Appendix: Plasma density and solver error inferred from field-noise heating

1. Problem

A one-dimensional periodic grid of M = 64 cells, each of width Δx = 0.1 mm, represents a hydrogen plasma with equal mean densities n of electrons and protons. At every time step the positions of the macroparticles are drawn afresh, independently and uniformly over the grid, with a mean of N electron and N proton macroparticles per cell. The field that follows from this charge acts on test electrons, which carry no charge on the grid. A uniform radio-frequency field of frequency f = 1.356 × 10⁷ Hz acts on them as well. There are 2000 steps per period, and a run lasts 3000 periods.

The mean kinetic energy gained per test electron during a run is W. The following values are made for this exercise and rounded as data are. The standard uncertainties include the rounding, and the errors of different runs are independent.

N = 50: W = 2.53 ± 0.04 eV
N = 100: W = 1.29 ± 0.02 eV
N = 200: W = 0.712 ± 0.01 eV
N = 400: W = 0.403 ± 0.006 eV
N = 800: W = 0.258 ± 0.004 eV

The field solver adds an error of its own. It has zero mean and variance r² at every cell face, is independent of the sampling error and of N, and is renewed independently at each step. Find the density n and the solver error r, with their uncertainties. Then find the N at which the energy gain of a run falls to 0.20 eV.

2. Heating by uncorrelated field errors

Let e be the elementary charge, m the electron mass, τ the time step and T the duration of the run. The motion is nonrelativistic and collisionless, and velocities are taken after each kick. One step changes the velocity by

v → v − (eτ/m)(E + δE),

where E is the radio-frequency field and δE the total field error. Over a whole period the equally spaced samples of the sinusoidal field E sum to zero. After T/τ steps, a whole number of periods, the velocity is therefore

v = v₀ − (eτ/m) Σ δE.

Each new error has zero mean whatever the earlier motion was. The products of v₀ with δE, and of errors from different steps, thus average to zero. The T/τ squared errors remain:

W = (m/2)(eτ/m)² (T/τ)⟨δE²⟩ = κ⟨δE²⟩, with κ = ½e²τT/m.

The heating rate is W/T = ½e²⟨δE²⟩τ/m for this one field component.

3. Sampling error of the field

Let p and q be the numbers of proton and electron macroparticles in a cell. Each macroparticle stands for a fraction 1/N of the mean content of a cell, so the charge density is

ρ = (en/N)(p − q).

For MN independent placements per species, the counts in cells j and l have covariance N(δ_jl − 1/M), where δ_jl is 1 for j = l and 0 otherwise. The two species are independent, which gives

cov(ρ_j, ρ_l) = (2e²n²/N)(δ_jl − 1/M).

In a discrete Fourier transform with prefactor 1/√M, every mode k = 1, …, M − 1 of ρ then has variance 2e²n²/N, and the mode k = 0 vanishes.

Gauss's law on the grid states that the field difference between the two faces of a cell equals ρΔx/ε₀. It divides the variance of mode k by 4 sin²(πk/M) and multiplies it by (Δx/ε₀)². A periodic potential removes the mode k = 0 of the field. A test electron feels the field at the nearest face, whose variance is 1/M times the sum over the modes. With

Σ 1/sin²(πk/M) = (M² − 1)/3, k = 1, …, M − 1,

the sampling variance is

β/N, with β = (enΔx/ε₀)² (M² − 1)/(6M).

The variances of the independent sampling and solver errors add, so that

W = A + B/N, with A = κr² and B = κβ.

At fixed n, grid and time step, the sampling part of the heating falls as 1/N, while the solver part A stays.

4. Inversion

With x = 1/N and weights w = 1/u², where u is the standard uncertainty of W, weighted least squares minimises

χ² = Σ w(W − A − Bx)².

Define S₀ = Σw, S₁ = Σwx, S₂ = Σwx² and D = S₀S₂ − S₁². Setting the derivatives of χ² with respect to A and B to zero gives

A = Σ w(S₂ − S₁x)W / D,
B = Σ w(S₀x − S₁)W / D.

Both estimates are linear in the data. Each datum contributes its squared coefficient times u² to a variance, and the product of its two coefficients times u² to the covariance. Since wu² = 1, the sums reduce to

u²(A) = S₂/D, u²(B) = S₀/D, cov(A, B) = −S₁/D.

The covariance is negative because S₁ is positive: a larger intercept goes with a smaller slope.

The data yield

A = 0.1069 ± 0.0045 eV,
B = 119.9 ± 1.4 eV,

with correlation coefficient -0.72. The minimum is χ² = 1.8. For this linear model with correct variances its expectation is the number of data less the number of fitted coefficients, 3.

The physical parameters follow by inverting A and B:

r = √(A/κ),
n = (ε₀/(eΔx)) √[6MB/((M² − 1)κ)].

Both are square roots of a fitted coefficient. With f, τ, T, M and Δx taken as known, first-order propagation halves the relative uncertainties:

u(r)/r = ½u(A)/A, u(n)/n = ½u(B)/B.

The results are

r = 12.20 ± 0.26 V/m,
n = 6.920 × 10¹³ m⁻³, with standard uncertainty 4.1 × 10¹¹ m⁻³.

5. Macroparticles for a prescribed energy gain

Let W* = 0.20 eV be the prescribed gain. Setting A + B/N* = W* gives

N* = B/(W* − A),

which requires W* > A. No number of macroparticles brings the gain down to A or below while the solver error stays the same.

Differentiation gives dN* = (dB + N* dA)/(W* − A), and hence

u²(N*) = [u²(B) + 2 cov(A, B) N* + N*² u²(A)]/(W* − A)².

The fitted values give N* = 1288 ± 52 macroparticles per species and cell. Dropping the covariance would raise the uncertainty to 64, because the errors of A and B partly cancel in N*.

The solver error can be lowered instead. If r were zero at the same density, the same gain would be reached at N = B/W* = 600. The difference between this number and N* is the cost in macroparticles of the solver error.

The mean energy gain W per test electron is plotted against N on logarithmic axes, with n = 6.920 × 10¹³ m⁻³, r = 12.20 V/m, M = 64 cells of width 0.1 mm, 2000 steps per period and 3000 periods held fixed for the fitted curve. This curve bends away from the sampling part B/N and levels off towards A. It therefore reaches W* only at N* = 1288, whereas the sampling part alone reaches it at N = 600.

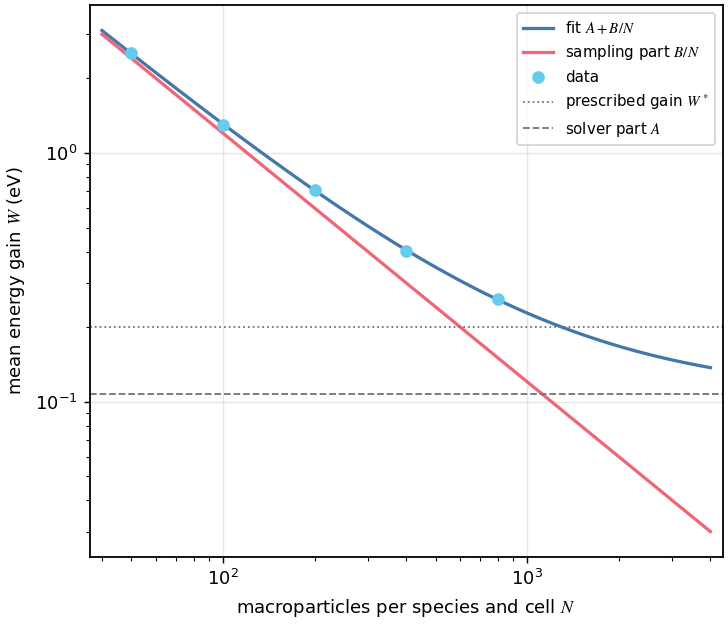

